AVERAGE RUN LENGTH OF THE SHEWHART MEAN CHART

A mean chart for gate oxide thickness plots one point per wafer: the average of the readings at n sites. Its average run length, ARL, is the expected number of plotted wafers up to and including the first one whose point falls outside the control limits. For limits at L standard errors and a mean shift of d process standard deviations, the result to be derived is

    ARL = 1 / [Φ(−L + d√n) + Φ(−L − d√n)].

Here Φ is the cumulative distribution function of the standard normal distribution:

    φ(z) = exp(−z²/2) / √(2π),
    Φ(x) = integral of φ(z) from −∞ to x.

At each line marked PREDICT, write down your answer before reading on.

PREMISES AND CONVENTIONS

P1. Wafers are numbered i = 1, 2, 3, … and sites j = 1, …, n. The thickness reading at site j of wafer i is Xᵢⱼ.

P2. All readings are independent, both within a wafer and between wafers. Each is normal with mean μ and standard deviation σ > 0.

P3. The in-control mean μ₀ and the standard deviation σ are known. The control limits are fixed at

    LCL = μ₀ − Lσ/√n,    UCL = μ₀ + Lσ/√n,    with L > 0.

P4. From wafer 1 onward the mean is μ = μ₀ + dσ, with d constant. The case d = 0 is the in-control process. The shift leaves σ unchanged.

P5. A wafer signals when its mean lies above UCL or below LCL. No other signal rule is applied.

The run length N is the number of the first wafer that signals, and ARL = E[N]. By P4, counting starts with the first wafer made at the shifted mean.

STEP 1. THE DISTRIBUTION OF A WAFER MEAN

PREDICT: One reading has standard deviation σ. What is the standard deviation of the average of n readings, and is that average still normal?

Use the moment generating function E[exp(tX)]. For one reading, the exponent inside the integral is tx − (x − μ)²/(2σ²). Completing the square gives

    tx − (x − μ)²/(2σ²) = μt + σ²t²/2 − (x − μ − σ²t)²/(2σ²).

The last term belongs to a normal density centred at μ + σ²t, which integrates to 1. Therefore

    E[exp(tX)] = exp(μt + σ²t²/2).

The wafer mean is X̄ᵢ = (Xᵢ₁ + … + Xᵢₙ)/n, so exp(tX̄ᵢ) is a product of n factors exp(tXᵢⱼ/n). By independence, the expectation of the product is the product of the expectations:

    E[exp(tX̄ᵢ)] = [exp(μt/n + σ²t²/(2n²))]ⁿ
                = exp(μt + (σ²/n)t²/2).

This is the moment generating function of a normal variable with mean μ and variance σ²/n. A moment generating function that is finite on an interval around t = 0 determines the distribution. Hence X̄ᵢ is normal, with mean μ and standard deviation σ/√n. The quantity σ/√n is the standard error that sets the limits in P3.

STEP 2. ONE SCALE FOR THE SHIFT AND THE LIMITS

The shift is counted in units of σ, but the limits are counted in units of σ/√n. Put both on the second scale by defining

    Zᵢ = (X̄ᵢ − μ₀) / (σ/√n).

PREDICT: What is the mean of Zᵢ after the shift?

Since E[X̄ᵢ] − μ₀ = dσ, the mean is

    E[Zᵢ] = dσ / (σ/√n) = d√n.

Call this number δ. Dividing by the standard error makes the variance of Zᵢ equal to 1, and a linear function of a normal variable is normal. So

    Zᵢ = δ + U,    δ = d√n,

with U standard normal. On this scale the limits are −L and +L.

STEP 3. THE PROBABILITY THAT ONE WAFER SIGNALS

PREDICT: Write the signal probability p as a sum of two normal tail areas. Which tail is larger when d > 0?

A wafer cannot be above UCL and below LCL at once, so the two probabilities add:

    p = P(Zᵢ > L) + P(Zᵢ < −L).

For the upper limit,

    P(Zᵢ > L) = P(U > L − δ) = 1 − Φ(L − δ) = Φ(−L + δ).

The last equality follows from the symmetry φ(−z) = φ(z), which gives 1 − Φ(x) = Φ(−x). For the lower limit,

    P(Zᵢ < −L) = P(U < −L − δ) = Φ(−L − δ).

Together,

    p = Φ(−L + d√n) + Φ(−L − d√n).

Because Φ is an increasing function, the first term is larger when d > 0. It is the tail on the side toward which the mean has moved.

Two bounds are needed below. Both terms are positive, so p > 0. The complement 1 − p is the area under the density φ(z − δ) between −L and L. That area is also positive, so p < 1.

STEP 4. FROM ONE WAFER TO A RUN OF WAFERS

PREDICT: What is the probability that none of the first k wafers signals?

Different wafer means are computed from disjoint sets of independent readings, so they are independent. The values of L and δ do not change from wafer to wafer, so each wafer has the same signal probability p. Multiplying the k probabilities of no signal gives

    P(N > k) = (1 − p)ᵏ,    k = 0, 1, 2, …

Since 0 < 1 − p < 1, this tends to zero as k grows. A signal therefore occurs at some finite wafer number with probability 1.

The event N = k means k − 1 wafers without a signal followed by one with a signal:

    P(N = k) = (1 − p)ᵏ⁻¹ p,    k = 1, 2, 3, …

This is the geometric distribution.

STEP 5. THE EXPECTED RUN LENGTH

PREDICT: Can E[N] be found from the probabilities P(N > k) without first multiplying each k by P(N = k)?

It can. For each k = 0, 1, 2, …, let Iₖ equal 1 if N > k and 0 otherwise. Exactly N of these indicators equal 1, namely those with k = 0, …, N − 1. Thus N = I₀ + I₁ + I₂ + …

The terms are nonnegative, so by the monotone convergence theorem the expectation may be taken term by term. Since E[Iₖ] = P(N > k),

    E[N] = 1 + (1 − p) + (1 − p)² + …

Let Sₘ be the sum of the first m terms. Subtracting (1 − p)Sₘ from Sₘ cancels all terms except the first and the one after the last:

    pSₘ = 1 − (1 − p)ᵐ.

Divide by p and let m grow. The power tends to zero, leaving

    E[N] = 1/p.

A second route checks this value. The first wafer always contributes one to the count. With probability 1 − p it gives no signal, and the remaining wait then has the same distribution as the original one. Hence E[N] = 1 + (1 − p)E[N]. Since E[N] is finite, the equation can be solved, and it again gives 1/p.

RESULT

Inserting p from Step 3 gives

    ARL = 1 / [Φ(−L + d√n) + Φ(−L − d√n)].

It holds under P1 to P5: independent normal readings, known μ₀ and σ, fixed limits, and a constant shift present from the first counted wafer.

STEP 6. WHAT THE FORMULA SAYS

In control. Setting d = 0 makes the two tails equal:

    ARL₀ = 1 / [2Φ(−L)].

The subgroup size has dropped out, because the limits are scaled by the standard error for that same n.

Direction. Replacing d by −d exchanges the two terms. Upward and downward shifts of equal size have the same ARL.

Size of the shift. PREDICT: As the mean moves upward, one tail grows and the other shrinks. Which change wins?

Differentiate p with respect to δ:

    dp/dδ = φ(L − δ) − φ(L + δ).

For δ > 0, the difference (L + δ)² − (L − δ)² = 4Lδ is positive. The argument L − δ is therefore closer to zero than L + δ, and the first density is larger. So p increases with δ, and ARL decreases. By symmetry, ARL depends on |d| and falls as |d| grows.

Number of sites. Since δ = d√n, a larger n gives a shorter ARL at fixed L and fixed d ≠ 0.

Mean on a limit. PREDICT: Roughly how long is the run if the shifted mean lies exactly on UCL?

In that case d√n = L, and

    p = Φ(0) + Φ(−2L) = 1/2 + Φ(−2L).

This exceeds 1/2, so ARL is less than 2 wafers.

STEP 7. WHERE INDEPENDENCE WITHIN A WAFER ENTERS

Suppose that all sites of a wafer share a random offset Wᵢ. Replace P2 by

    Xᵢⱼ = μ + Wᵢ + εᵢⱼ,

where the Wᵢ are normal with mean 0 and standard deviation σ_W, the εᵢⱼ are normal with mean 0 and standard deviation σ, and all of them are independent. Here σ is the site-to-site standard deviation, and d still counts the shift in units of σ.

PREDICT: Does averaging n sites reduce the variance of Wᵢ?

It does not, because the same Wᵢ appears in every reading of the wafer. The variance of the wafer mean is σ_W² + σ²/n. If the limits stay at μ₀ ± Lσ/√n, then Zᵢ has mean δ and variance

    κ² = 1 + nσ_W²/σ².

Repeating Step 3 with Zᵢ = δ + κU gives

    p = Φ((−L + δ)/κ) + Φ((−L − δ)/κ).

The wafer means remain independent of one another, so ARL = 1/p still holds. In control, p = 2Φ(−L/κ). For σ_W > 0 this is larger than 2Φ(−L), so false alarms come more often.

If the limits are instead set at L true standard errors, μ₀ ± Lκσ/√n, both L and δ are measured against the correct spread:

    p = Φ(−L + δ/κ) + Φ(−L − δ/κ).

The original form returns, with d√n replaced by the shift divided by the true standard error of a wafer mean. Setting σ_W = 0 gives κ = 1 and recovers the main result.

NUMERICAL ILLUSTRATION: A THERMAL SiO₂ GATE OXIDE

Consider a model oxidation process with a target thickness of 5.0 nm. One wafer per furnace run is measured at 5 sites. The standard deviation of a reading is assumed to be σ = 0.04 nm, and P1 to P5 are taken to hold, so there is no shared wafer offset. The limits use L = 3. The mean thickness then rises by 0.03 nm and stays there.

Control limits:

    LCL = 4.946 nm
    UCL = 5.054 nm

Shift on the two scales:

    d = 0.75
    d√n = 1.68

PREDICT: Is the shifted mean inside or outside the limits? Compare d√n with L.

Since d√n is smaller than L, the shifted mean is still inside. A signal needs a random excursion of the wafer mean beyond a limit. The two tail probabilities are

    above UCL: Φ(−L + d√n) = 0.0929
    below LCL: Φ(−L − d√n) = 1.46 × 10⁻⁶

Their sum is p = 0.0929, which gives

    ARL = 1/p = 10.8 wafers.

With one measured wafer per run, this is also the expected number of furnace runs up to and including the signal. The probability that 10 successive wafers pass without a signal is (1 − p)ᵏ with k = 10, or 0.377.

For comparison, the in-control value is ARL₀ = 370 wafers. If one site per wafer were measured, with limits recalculated for n = 1, the same thickness shift would have an ARL of 81.2 wafers. In this model, averaging 5 sites instead of using one shortens the expected run to detection by a factor of 7.55, while ARL₀ stays the same.

Both curves start from the same in-control value and fall as the shift grows, but the curve for 5 sites falls much sooner than the one for a single site. They show the ARL, on a logarithmic scale, against the rise in mean thickness, with σ = 0.04 nm and L = 3 held fixed. The vertical line marks the rise of 0.03 nm used above.

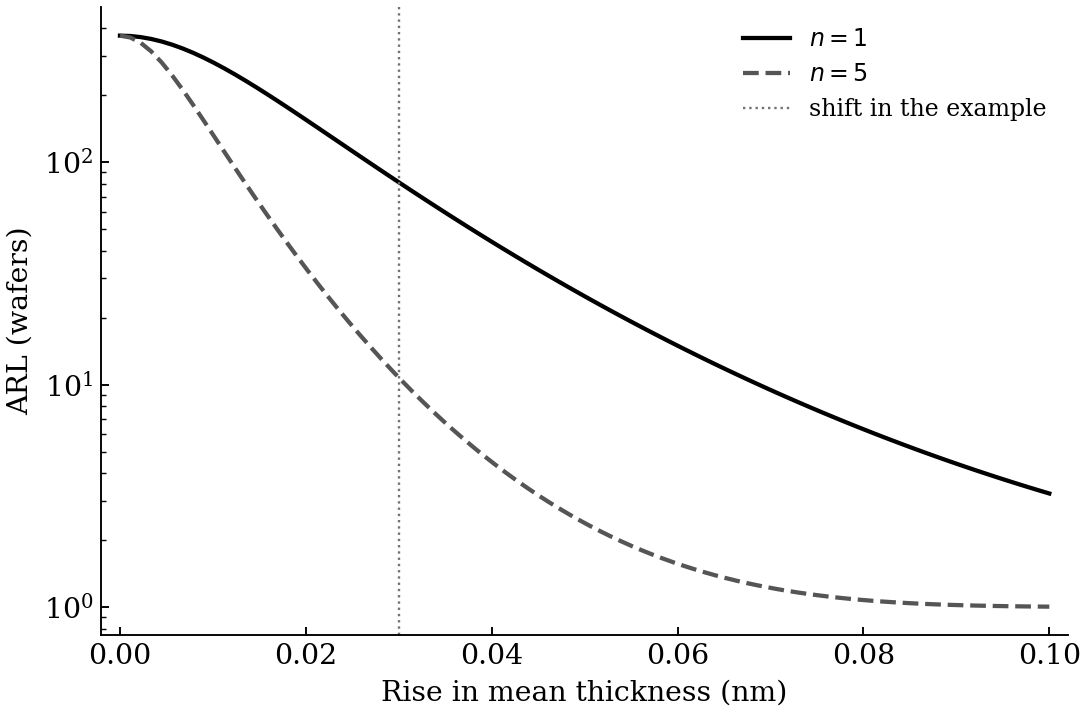

